# Why two equal hexapoles leave an outward slope

The slope left at the right edge doesn't mean, as you concluded, that the second hexapole is too weak. The two are equal, and the remainder is what the pair is built to produce.

Start with the dashed lines. They keep the force at its value for the entry radius $r$. The doublet, a pair of round lenses, carries each ray to the opposite side of the axis, where an equally oriented hexapole pushes it the other way. The three-fold deflection then cancels completely.

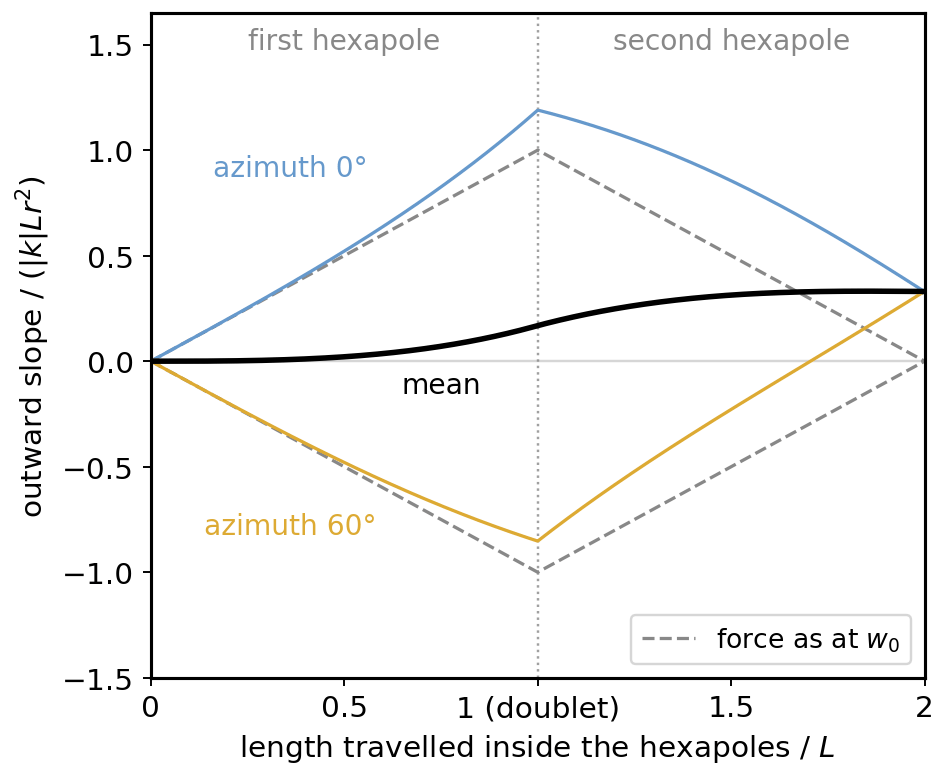

Now let the rays move, as the solid curves do; they come from integrating the paths of initially parallel rays through sharp-edged hexapoles. In the first hexapole, compare each coloured curve with its dashed partner: both deviate in the same direction. The blue ray is pushed outward into a stronger field, the yellow one inward into a weaker field. Either way, the change in slope is outward.

The right edge tests your explanation. A second hexapole 10% too weak would add roughly $+0.1$ to blue and $-0.1$ to yellow, separating their ends by about 0.2. Look at how far apart they actually end.

The black mean removes the opposite three-fold parts and keeps the shared one. Read it at the dotted line and again at the right edge: the second hexapole about doubles it instead of undoing it.

For weak hexapoles of length $L$ and strength $k$ (transverse force divided by momentum times speed, per squared radius), the final height is $2\epsilon/3$, where $\epsilon=|k|rL^2$. Multiply your right-edge reading by $3/2$ to recover the $\epsilon$ used here. It is deliberately large; a 100 keV writing column might need only about 0.01.

Finally, use the axis unit, $|k|Lr^2$. Halving $r$ halves the plotted remainder and quarters the unit, so the actual slope falls eightfold. That is an outward slope proportional to $r^3$, just what can offset a round lens's spherical aberration, which bends outer rays too strongly inward.